\section{Refraction-corrected Bragg law of a periodic multilayer}

\subsection{Model and conventions}

A multilayer repeats two homogeneous layers, of thicknesses $d_1$ and $d_2$, with period $\Lambda=d_1+d_2$. It is semi-infinite, non-magnetic and free of absorption, and its interfaces are sharp. A plane wave of vacuum wavelength $\lambda$ and wave number $k=2\pi/\lambda$ arrives from vacuum at the grazing angle $\theta$, measured from the surface. The electric field is parallel to the layers. The decrement $\delta_j>0$ is defined by $n_j^2=1-2\delta_j$, so that $n_j=1-\delta_j$ to first order. The thickness-weighted mean decrement is
\begin{equation}
\bar\delta=\frac{\delta_1d_1+\delta_2d_2}{\Lambda}.
\label{eq:mean}
\end{equation}

The worked case is a model of a hafnium oxide and aluminium oxide nanolaminate with a period of 6 nm, probed at a wavelength of 0.154 nm. Layer 1 stands for hafnium oxide and has an assumed thickness of 2.4 nm and an assumed decrement of 2.5 × 10⁻⁵. Layer 2 stands for aluminium oxide; it fills the remaining 3.6 nm and has an assumed decrement of 1.2 × 10⁻⁵. Equation~(\ref{eq:mean}) then gives a mean decrement of 1.72 × 10⁻⁵. The numerical results below belong to this model.

Write $s=\sin\theta$. The wave vector component along the surface is $k\cos\theta$ in every layer, so the component normal to the surface is $kp_j$ with
\begin{equation}
p_j=\sqrt{n_j^2-\cos^2\theta}=\sqrt{s^2-2\delta_j}.
\label{eq:p}
\end{equation}
The angles considered satisfy $s^2>2\delta_j$ in both layers, so both $p_j$ are real. With $z$ the depth and $\phi_j=kp_jd_j$ the phase across layer $j$, the pair $(E,\,k^{-1}\mathrm{d}E/\mathrm{d}z)$ is carried across that layer by
\begin{equation}
M_j=\begin{pmatrix}\cos\phi_j & p_j^{-1}\sin\phi_j\\ -p_j\sin\phi_j & \cos\phi_j\end{pmatrix}.
\end{equation}
Half the trace of $M_2M_1$ is
\begin{equation}
C=\cos(\phi_1+\phi_2)-\frac{\eta^2}{2}\sin\phi_1\sin\phi_2,
\qquad \eta=\frac{p_1-p_2}{\sqrt{p_1p_2}}.
\label{eq:trace}
\end{equation}

Since $\det(M_2M_1)=1$, the eigenvalues are $\mu$ and $1/\mu$, with $\mu+1/\mu=2C$. For $|C|>1$ they are real, and one of them has modulus below one. The field in the semi-infinite stack follows the corresponding eigenvector, which is real up to a common factor. Such a field carries no energy flux along $z$, so the reflectance is one. The angles with $|C|>1$ therefore form bands of total reflection. The peak angle $\theta_m$ of order $m$ is defined here as the midpoint of the $m$th band, and $s_m=\sin\theta_m$.

To locate this midpoint, put $\phi_1+\phi_2=m\pi+x$ in Eq.~(\ref{eq:trace}):
\begin{equation}
(-1)^mC=\cos x+\frac{\eta^2}{2}\sin\phi_1\sin(\phi_1-x).
\label{eq:edge}
\end{equation}
The band edges have $(-1)^mC=1$. For small $\eta$ and $\sin\phi_1\neq0$ they lie at $x=\pm|\eta\sin\phi_1|$ to first order in $\eta$. The variation of $\phi_1$ and $\eta$ across the band changes $x$ at second order. To first order, the midpoint thus obeys the phase condition
\begin{equation}
k\,(p_1d_1+p_2d_2)=m\pi .
\label{eq:phase}
\end{equation}

Solving $(-1)^mC=1$ numerically for both edges gives the model's first three peak angles: 0.8082, 1.509 and 2.232 degrees. They serve as the readings from which the period is to be recovered.

\subsection{A wrong attempt}

\textbf{The attempt in this subsection is wrong, and so is its answer.}

The decrements are far smaller than one. Refraction is therefore dropped, and the normal component is taken to be the same as in vacuum:
\begin{equation}
p_1=p_2=s \qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
The phase condition~(\ref{eq:phase}) becomes $k\Lambda s_m=m\pi$, which is the uncorrected Bragg law
\begin{equation}
2\Lambda_{\mathrm B}\sin\theta_m=m\lambda \qquad\text{(wrong for this stack)}.
\label{eq:bragg}
\end{equation}
The first-order peak then suffices to find the period:
\begin{equation}
\Lambda_{\mathrm B}=\frac{\lambda}{2\sin\theta_1}\qquad\text{(wrong)}.
\end{equation}
With the first peak angle of the model, the attempt arrives at a period of 5.46 nm. \textbf{This answer is wrong.}

\subsection{The symptom}

The period is a property of the stack and cannot depend on the order used to find it. Equation~(\ref{eq:bragg}), applied to each order in turn, fails this test:

\begin{center}
\begin{tabular}{ccc}
\hline
Order $m$ & $\theta_m$ (degrees) & $\Lambda_{\mathrm B}$ (nm)\\
\hline
1 & 0.8082 & 5.459\\
2 & 1.509 & 5.849\\
3 & 2.232 & 5.932\\
\hline
\end{tabular}
\end{center}

The apparent period rises with the order. The same fault shows in the ratio $s_2/s_1$: Eq.~(\ref{eq:bragg}) requires 2, whereas the readings give 1.867. One peak alone cannot reveal the contradiction, because Eq.~(\ref{eq:bragg}) has one unknown and can be solved for any single angle.

\subsection{The faulty line}

The fault is Eq.~(\ref{eq:fault}). The phase condition before it is sound to first order, and the algebra after it is consistent. The attempt compares $\delta_j$ with one, but Eq.~(\ref{eq:p}) contains the difference $s^2-2\delta_j$, so the relevant comparison is between $2\delta_j$ and $s^2$. At the first peak of the model, $2\bar\delta/s_1^2$ equals 0.173. A decrement that is tiny beside one thus removes a substantial part of the squared normal component at grazing incidence.

\subsection{The mended derivation}

The derivation restarts from the phase condition~(\ref{eq:phase}) and keeps the first power of $\delta_j/s^2$ in Eq.~(\ref{eq:p}):
\begin{equation}
p_j=s\sqrt{1-\frac{2\delta_j}{s^2}}=s-\frac{\delta_j}{s}+O\!\left(\frac{\delta_j^2}{s^3}\right).
\end{equation}
Multiplication by $d_j$ and summation over the two layers give
\begin{equation}
p_1d_1+p_2d_2=\Lambda\left(s-\frac{\bar\delta}{s}\right)
\end{equation}
to this order. The thickness weighting in Eq.~(\ref{eq:mean}) arises here, because each layer contributes its phase in proportion to its thickness. With $k=2\pi/\lambda$, the phase condition becomes
\begin{equation}
s_m-\frac{\bar\delta}{s_m}=\frac{m\lambda}{2\Lambda}.
\end{equation}
Squaring the left side produces $s_m^2-2\bar\delta+\bar\delta^2/s_m^2$. The last term is of second order and is dropped together with the second-order terms omitted before. The result is the refraction-corrected Bragg law:
\begin{equation}
\boxed{\;\sin^2\theta_m=\left(\frac{m\lambda}{2\Lambda}\right)^2+2\bar\delta\;}
\label{eq:law}
\end{equation}
Its premises are those of the model together with $\delta_j\ll\sin^2\theta_m$ for both layers and $\sin\phi_1\neq0$ at the peak. The smallness of $\delta_j/s_m^2$ also makes $\eta$ small, since $\eta=(\delta_2-\delta_1)/s_m^2$ to first order.

For the first order of the model, Eq.~(\ref{eq:law}) gives 0.8085 degrees, against 0.8082 degrees for the midpoint of the numerically computed band. The relative difference is 0.033 percent.

\paragraph{Period from two orders.}
Equation~(\ref{eq:law}) is a straight line in $m^2$: its slope contains the period, and its intercept is $2\bar\delta$. Subtracting the law for order $m$ from that for a higher order $n$ removes the decrement:
\begin{equation}
\Lambda=\frac{\lambda}{2}\sqrt{\frac{n^2-m^2}{\sin^2\theta_n-\sin^2\theta_m}}.
\label{eq:two}
\end{equation}
Eliminating the period instead gives
\begin{equation}
\bar\delta=\frac{n^2\sin^2\theta_m-m^2\sin^2\theta_n}{2(n^2-m^2)}.
\end{equation}
The first two readings of the model yield a period of 5.999 nm and a mean decrement of 1.71 × 10⁻⁵. The period is recovered without any prior value for the decrement.

\paragraph{Period from one order.}
If $\bar\delta$ is known independently, one peak suffices:
\begin{equation}
\Lambda=\frac{m\lambda}{2\sqrt{\sin^2\theta_m-2\bar\delta}}.
\label{eq:one}
\end{equation}
The first reading and the model's mean decrement give 6.002 nm. Differentiation of Eq.~(\ref{eq:one}) at fixed angle shows how an error in the decrement reaches the period:
\begin{equation}
\frac{\mathrm{d}\Lambda}{\Lambda}=\frac{\mathrm{d}\bar\delta}{\sin^2\theta_m-2\bar\delta}.
\end{equation}
To first order in the error, a mean decrement that is too large by one tenth raises the period found from the first peak by 1.05 percent.

\subsection{Size of the error}

Inserting Eq.~(\ref{eq:law}) into the uncorrected law~(\ref{eq:bragg}) relates the apparent period to the true one:
\begin{equation}
\Lambda_{\mathrm B}=\frac{\Lambda}{\sqrt{1+8\bar\delta\Lambda^2/(m^2\lambda^2)}}.
\label{eq:error}
\end{equation}
Since $\bar\delta>0$, the apparent period is too short. When the second term under the root is small, the relative error is
\begin{equation}
\frac{\Lambda_{\mathrm B}-\Lambda}{\Lambda}\simeq-\frac{4\bar\delta\Lambda^2}{m^2\lambda^2}.
\end{equation}
In this limit the error falls as $1/m^2$ and grows as $\Lambda^2$ at fixed wavelength and mean decrement.

For the nanolaminate model with its period of 6 nm, the wrong attempt found 5.46 nm. It misses the period by 0.541 nm, or 9.02 percent. With the second order the shortfall is 2.52 percent, and with the third it is 1.14 percent. A higher order reduces the error, while Eq.~(\ref{eq:two}) removes its first-order cause.

The slip has a further consequence if it steers the deposition. Suppose that both layers are thickened in proportion, at fixed decrements, until the uncorrected first-order law reads the target period $\Lambda_{\mathrm t}$. Equation~(\ref{eq:error}) with $m=1$ and $\Lambda_{\mathrm B}=\Lambda_{\mathrm t}$ then gives the period that has been deposited:
\begin{equation}
\Lambda=\left(\frac{1}{\Lambda_{\mathrm t}^2}-\frac{8\bar\delta}{\lambda^2}\right)^{-1/2}.
\end{equation}
For a target of 6 nm this is 6.75 nm, an excess of 12.4 percent. The excess is larger than the shortfall of the original reading, because the refractive error grows as the layers are thickened.

The plot below shows the apparent period of Eq. (\ref{eq:error}) against the true one for the first three orders, at a fixed wavelength of 0.154 nm and a fixed mean decrement of 1.72 × 10⁻⁵; the points come from the numerically computed peak angles of the model. The curves fall further below the error-free line as the period grows, and the first order falls furthest. The first-order curve reaches the target of 6 nm only at a true period of 6.75 nm.

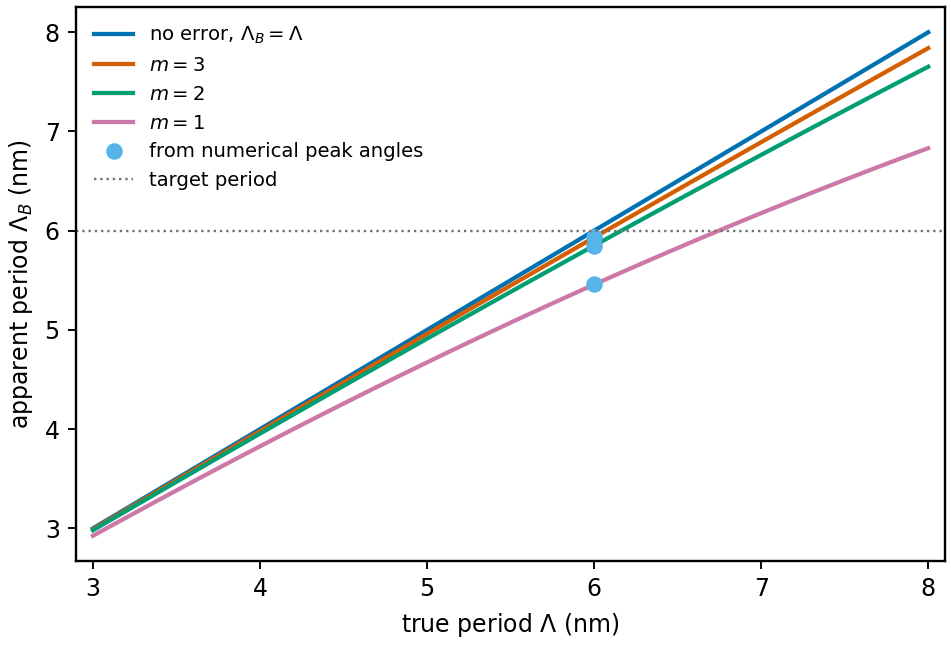

